Dear colleague,

Behind an opaque straight edge at a gap $g$, the Fresnel intensity at the geometric edge is 1/4 of the clear-field value. Its slope there is $1/\sqrt{2\lambda g}$, and its logarithmic slope is $4/\sqrt{2\lambda g}$. For your KrF wavelength of 248 nm and your gap of 5 µm, the slope is 0.635 µm⁻¹ and the logarithmic slope is 2.54 µm⁻¹. I derive these results below and then vary the position, the gap, the width of the opening and the spread of illumination angles, so that you can place an exposure in its regime.

## Premises and dimensions

I take a monochromatic scalar wave with time dependence $e^{-i\omega t}$, at normal incidence on a mask in the plane $z=0$. The mask prescribes the field there: 0 for $x<0$ and 1 for $x>0$. The half-space $z>0$ is uniform and lossless, with wavelength $\lambda$ and $k=2\pi/\lambda$; for the numbers its refractive index is 1. No wave returns from the wafer plane $z=g$.

Write the field as $Ue^{ikz}$, so that $I=|U|^2$ is the intensity relative to the clear field. The two quantities we want are

$$s=\left.\frac{\partial I}{\partial x}\right|_{x=0},\qquad L=\left.\frac{\partial \ln I}{\partial x}\right|_{x=0}.$$

The three lengths $x$, $g$ and $\lambda$ form two dimensionless groups. Dimensional analysis therefore gives $s=f(g/\lambda)/g$ and leaves the function $f$ open.

The paraxial premise fixes its form. In the Helmholtz equation $\partial_x^2U+\partial_z^2U+2ik\,\partial_zU=0$, drop $\partial_z^2U$. Wavelength and distance then enter through the product $\lambda z$, and the step in the mask has no length of its own. The intensity at the wafer is thus a function of one variable,

$$w=\frac{x}{\ell},\qquad \ell=\sqrt{\frac{\lambda g}{2}}.$$

It follows that $I(0)$ is a pure number and that both slopes scale as $1/\ell$. Halving the gap multiplies them by $\sqrt2$, and filling it with a medium of index $n$ multiplies them by $\sqrt n$. In your setting $\ell$ = 0.787 µm.

## The values at the edge

The paraxial equation is solved by the Fresnel integral

$$U=\frac{e^{-i\pi/4}}{\sqrt{\lambda g}}\int_0^\infty e^{i\pi(x-x')^2/\lambda g}\,dx'=\frac{1}{1+i}\int_{-\infty}^{w}e^{i\pi t^2/2}\,dt,$$

where $t=(x-x')/\ell$. Define the phase $\varphi_w=\pi w^2/2$ and the odd functions $C$ and $S$ by

$$C(w)+iS(w)=\int_0^w e^{i\pi t^2/2}\,dt.$$

Both tend to 1/2 as $w\to\infty$. Hence

$$U=\frac12+\frac{C+iS}{1+i},\qquad I=\frac14+\frac{C+S}{2}+\frac{C^2+S^2}{2}.\tag{1}$$

At $w=0$ we have $C=S=0$, $C'=1$ and $S'=0$, so $I=1/4$ and $dI/dw=1/2$. The edge receives half the amplitude and therefore a quarter of the intensity. Restoring the units,

$$I(0)=\frac14,\qquad s=\frac{1}{2\ell}=\frac{1}{\sqrt{2\lambda g}},\qquad L=\frac{2}{\ell}=\frac{4}{\sqrt{2\lambda g}}.\tag{2}$$

## Position: near the edge and far from it

**Small $|w|$.** Expanding the integrand gives $C=w+O(w^5)$ and $S=\pi w^3/6+O(w^7)$. Then (1) becomes

$$I=\frac14+\frac w2+\frac{w^2}{2}+\frac{\pi w^3}{12}+O(w^5),$$

$$\ln(4I)=2w-\frac{4-\pi}{3}w^3+O(w^4).\tag{3}$$

The quadratic term cancels in the logarithm. The local logarithmic slope is $(2/\ell)\,[1-(4-\pi)w^2/2+\dots]$, so it has a local maximum at the geometric edge.

To turn this into a printed position, take a model resist whose edge lies where $DI$ equals a threshold $D_{\rm th}$, with $D$ the clear-field dose. The dose $D_0=4D_{\rm th}$ puts the printed edge at $x=0$ for any gap. For nearby doses, (3) gives

$$x_e=-\frac{\ell}{2}\ln\frac{D}{D_0},$$

with a correction of third order in the logarithm. An overdose of 10 % moves the edge 37.5 nm into the shadow.

At a level $D_{\rm th}/D$ other than 1/4, any crossing of the threshold lies at a fixed nonzero $w$, so its position scales as $\sqrt g$ and drifts at the rate $dx_e/dg=x_e/2g$. For example, (1) first reaches 1/2 at $w$ = 0.354. That point lies 278 nm inside the opening and moves by 27.8 nm per µm of gap.

**Large $|w|$, shadow side.** Put $w=-v$ with $v\gg1$. Repeated integration by parts of $\int_v^\infty e^{i\pi t^2/2}dt$ gives

$$U(-v)=\frac{e^{i(\varphi_v+\pi/4)}}{\sqrt2\,\pi v}\left[1-\frac{i}{\pi v^2}-\frac{3}{\pi^2v^4}+\dots\right].\tag{4}$$

Its squared modulus is

$$I=\frac{1}{2\pi^2v^2}\left[1-\frac{5}{\pi^2v^4}+\dots\right].$$

The leading term is the power law $\lambda g/(4\pi^2x^2)$. At $v=2$ it gives 0.01267, the corrected form gives 0.01226, and (1) gives 0.01233. The logarithmic slope of this tail is $2/|x|$, which contains neither $\lambda$ nor $g$. It meets the edge value $2/\ell$ at $|x|=\ell$, and I take this as the crossover.

**Large $w$, bright side.** By (1), $U(w)=1-U(-w)$, so (4) gives

$$I=1-\frac{\sqrt2}{\pi w}\cos\left(\varphi_w+\frac\pi4\right)+\frac{1}{2\pi^2w^2}+O(w^{-3}).$$

The cosine first equals $-1$ at $w=\sqrt{3/2}$ = 1.22. The first maximum of (1) itself lies at $w$ = 1.217, which is 0.958 µm from your edge, and its height is 1.37.

## Gap: small and large against the wavelength

Now restore $\partial_z^2U$ and keep the same boundary values, with waves that travel or decay away from the mask. The second group, $\beta=kg$, reappears. The Rayleigh–Sommerfeld solution in two dimensions is

$$U(x)=\int_0^\infty K(x-x')\,dx',\qquad K(x)=\frac{ikg}{2r}H_1^{(1)}(kr)\,e^{-ikg},$$

where $r=\sqrt{x^2+g^2}$ and $H_1^{(1)}=J_1+iY_1$ is the Hankel function.

The kernel is even in $x$. Its integral over the whole line is 1, because a clear mask passes the plane wave unchanged. Half of the line therefore gives $U(0)=1/2$: **the quarter intensity holds at every gap in this scalar problem**, and so does $L=4s$.

The slope does depend on $\beta$. Since $\partial_xU=K(x)$, we have $s=2\,\mathrm{Re}\,[U^*K]_{x=0}=\mathrm{Re}\,K(0)$, or

$$s=\frac k2\left[J_1(\beta)\sin\beta-Y_1(\beta)\cos\beta\right].\tag{5}$$

**Large $\beta$.** Hankel's expansion reads

$$H_1^{(1)}(\beta)=\sqrt{\frac{2}{\pi\beta}}\;e^{i(\beta-3\pi/4)}\left[1+\frac{3i}{8\beta}+O(\beta^{-2})\right].$$

Inserting it in $K(0)$ and taking the real part gives

$$s=\frac{1}{\sqrt{2\lambda g}}\left[1+\frac{3\lambda}{16\pi g}+O(\beta^{-2})\right].$$

This recovers (2) and supplies its leading correction. You have $\beta$ = 127, for which the correction term is 0.296 %. The full expression (5) exceeds (2) by 0.297 %.

**Small $\beta$.** Use $J_1\simeq\beta/2$ and $Y_1\simeq-2/(\pi\beta)+(\beta/\pi)[\ln(\beta/2)+\gamma-1/2]$, with $\gamma$ Euler's constant. Then

$$s=\frac{1}{\pi g}\left[1-\frac{\beta^2}{2}\left(\ln\frac\beta2+\gamma+\frac12\right)+O(\beta^3)\right].$$

The wavelength has dropped out of the leading term, and the exponent of $g$ has changed from $-1/2$ to $-1$. The two asymptotes cross at $g=2\lambda/\pi^2$, which is 50.3 nm at your wavelength. There (5) gives 1.32 times their common value.

Where does your gap lie between these two limits? The plot shows the edge slope (5) and its two asymptotes against the gap, on logarithmic axes and at the fixed wavelength of 248 nm. The full result follows $1/\pi g$ at the smallest gaps, passes above both asymptotes where they cross at 50.3 nm, and has merged with the Fresnel slope well before your gap of 5 µm.

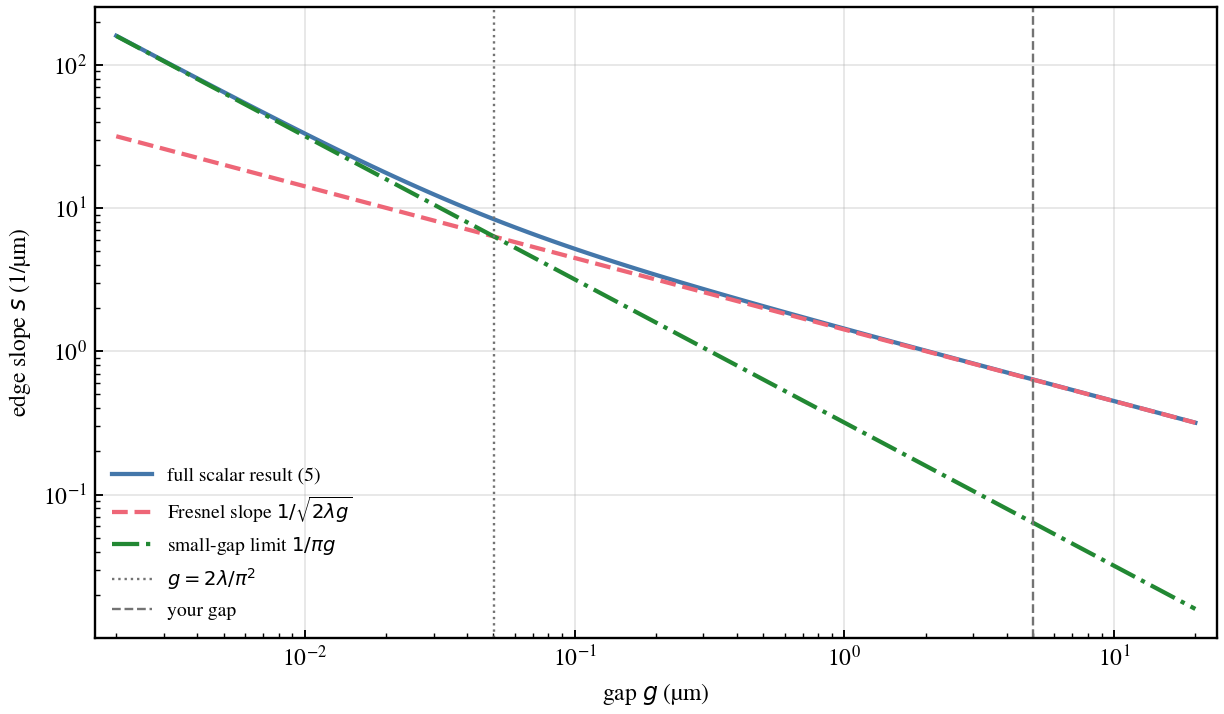

**The transverse range.** The kernel also shows how far from an edge the paraxial phase can be used. For $kr\gg1$ its phase varies as

$$k(r-g)=\frac{kx^2}{2g}-\frac{kx^4}{8g^3}+\dots$$

The Fresnel integral keeps the first term. The second has magnitude $(x/x_p)^4$, where

$$x_p=\left(\frac{4\lambda g^3}{\pi}\right)^{1/4},\qquad w_p=\frac{x_p}{\ell}=2\left(\frac{g}{\pi\lambda}\right)^{1/4}.$$

The large-argument forms of (1) therefore carry the premise $1\ll|w|\ll w_p$, a window that widens as the fourth root of $g/\lambda$. For you $x_p$ = 2.51 µm and $w_p$ = 3.18. In the rest of this letter I return to the paraxial equation.

## Width of the opening

Let the mask be open for $0<x<a$, and put $A=a/\ell$. By linearity the field is $U(w)-U(w-A)$. At the edge $w=0$ it equals $[C(A)+iS(A)]/(1+i)$, and its derivative with respect to $w$ is $(1-e^{i\varphi_A})/(1+i)$. Therefore

$$I(0)=\frac{C(A)^2+S(A)^2}{2},\qquad L=\frac2\ell\,\mathrm{Re}\,\frac{1-e^{i\varphi_A}}{C(A)+iS(A)}.\tag{6}$$

**Small $A$.** Here $C+iS=A\,(1+i\varphi_A/3-\varphi_A^2/10+\dots)$, and the real part in (6) begins with $\pi^2A^3/24$. This gives

$$I(0)=\frac{A^2}{2}\left[1-\frac{\pi^2A^4}{45}+\dots\right],\qquad L\simeq\frac{\pi^2A^3}{12\,\ell}=\frac{\pi^2a^3}{3\lambda^2g^2}.$$

The logarithmic slope now falls as $g^{-2}$. This asymptote reaches the single-edge value $2/\ell$ at $A=(24/\pi^2)^{1/3}$, a width of 1.06 µm in your setting.

**Large $A$.** With (4), equation (6) becomes

$$I(0)=\frac14-\frac{\cos(\varphi_A+\pi/4)}{\sqrt2\,\pi A}+O(A^{-2}),$$

$$L=\frac2\ell\left[1-\sqrt2\cos\left(\varphi_A-\frac\pi4\right)+O(A^{-1})\right].\tag{7}$$

The intensity approaches 1/4, but the slope keeps oscillating about the single-edge value. The wave from the far edge has an amplitude proportional to $1/A$ and a phase gradient proportional to $A$, so its contribution to the slope does not decay within the paraxial equation.

In particular, (6) gives $L=0$ whenever $\varphi_A$ is a positive multiple of $2\pi$. The first such width is $a=2\ell$ = 1.57 µm, where the omitted quartic phase is 0.16 rad. Under coherent illumination, a slit of this width has a stationary intensity at its geometric edges.

## Spread of illumination angles

Return to the single edge. A wave tilted by a small angle $\theta$ in the $x$–$z$ plane has the boundary factor $e^{ik\theta x}$. Substitution shows that the paraxial solution is $U(x-\theta z,z)\,e^{ik\theta x-ik\theta^2z/2}$, so the intensity pattern shifts by $g\theta$.

Take mutually incoherent waves spread uniformly over $|\theta|\le\theta_0\ll1$. Their intensities add, and the pattern is averaged over a window in $w$ of half-width

$$b=\frac{g\theta_0}{\ell}=\theta_0\sqrt{\frac{2g}{\lambda}}.$$

The averaged slope is $[I(b)-I(-b)]/(2b\ell)$, which selects the odd part of (1). The averaged intensity selects the even part. For the latter, differentiation confirms that $w(C^2+S^2)-(2/\pi)(C\sin\varphi_w-S\cos\varphi_w)$ is an antiderivative of $C^2+S^2$. With $C$ and $S$ evaluated at $b$,

$$\bar s=\frac{C+S}{2b\ell},\qquad \bar I(0)=\frac14+\frac{C^2+S^2}{2}-\frac{C\sin\varphi_b-S\cos\varphi_b}{\pi b}.\tag{8}$$

The logarithmic slope is $\bar L=\bar s/\bar I(0)$.

**Small $b$.** The series for $C$ and $S$ give

$$\bar I(0)\simeq\frac14+\frac{b^2}{6},\qquad \bar s\simeq\frac{1}{2\ell}\left(1+\frac{\pi b^2}{6}\right),\qquad \bar L\simeq\frac2\ell\left(1-\frac{4-\pi}{6}b^2\right).$$

A small spread raises the slope. It raises the edge intensity by a larger fraction, so the logarithmic slope falls. For an assumed half-angle of 0.05 rad, $b$ = 0.318. Equation (8) then gives an edge intensity of 0.267, a slope of 0.667 µm⁻¹ and a logarithmic slope of 2.50 µm⁻¹.

**Large $b$.** By (4), $C\simeq1/2+\sin\varphi_b/(\pi b)$ and $S\simeq1/2-\cos\varphi_b/(\pi b)$. The terms of order $1/b$ cancel in $\bar I(0)$, leaving

$$\bar I(0)\simeq\frac12-\frac{1}{2\pi^2b^2},\qquad \bar s\simeq\frac{1}{2g\theta_0}\left[1-\frac{\sqrt2}{\pi b}\cos\left(\varphi_b+\frac\pi4\right)\right].$$

The leading terms describe a geometric penumbra of width $2g\theta_0$, with half intensity at its centre and no dependence on wavelength. The two asymptotes of $\bar s$ cross at $b=1$, or $\theta_0=\sqrt{\lambda/2g}$.

**The far edge again.** For $A\gg1$ and $b\ll1$, the phase of the far-edge wave varies across the window as $\varphi_A-\pi Aw$. Averaging multiplies the cosine in (7) by

$$\frac{\sin(\pi Ab)}{\pi Ab}=\frac{\sin(ka\theta_0)}{ka\theta_0}.$$

A slit thus recovers the single-edge slope when $ka\theta_0\gg1$ while $b\ll1$. The first zero of this factor, $a=\lambda/2\theta_0$, sets the scale of the averaging. It is 2.48 µm for the assumed source, a width at which the omitted quartic phase is 0.96 rad.

## The crossovers together

| Parameter | Quantity | Small regime | Large regime | Crossover | Your setting |
|---|---|---|---|---|---|
| Depth $d=-x$ into the shadow | $\partial_x\ln I$ | $2/\ell$ | $2/d$ | $d=\ell$ | 0.787 µm |
| Gap $g$ | $s$ | $1/\pi g$ | $1/\sqrt{2\lambda g}$ | $g=2\lambda/\pi^2$ | 50.3 nm |
| Slit width $a$ | $L$ | $\pi^2a^3/3\lambda^2g^2$ | oscillates about $2/\ell$ | $a=(24/\pi^2)^{1/3}\ell$ | 1.06 µm |
| Source half-angle $\theta_0$ | $\bar s$ | $1/2\ell$ | $1/2g\theta_0$ | $\theta_0=\sqrt{\lambda/2g}$ | 0.157 rad |

Your gap lies on the large side of its crossover, and the assumed source lies on the small side of its own. For a single edge, the nonparaxial term raises the logarithmic slope of 2.54 µm⁻¹ by 0.297 %, and the assumed source lowers it by 1.59 %. A second edge 1.57 µm away, under coherent paraxial illumination, brings it to zero.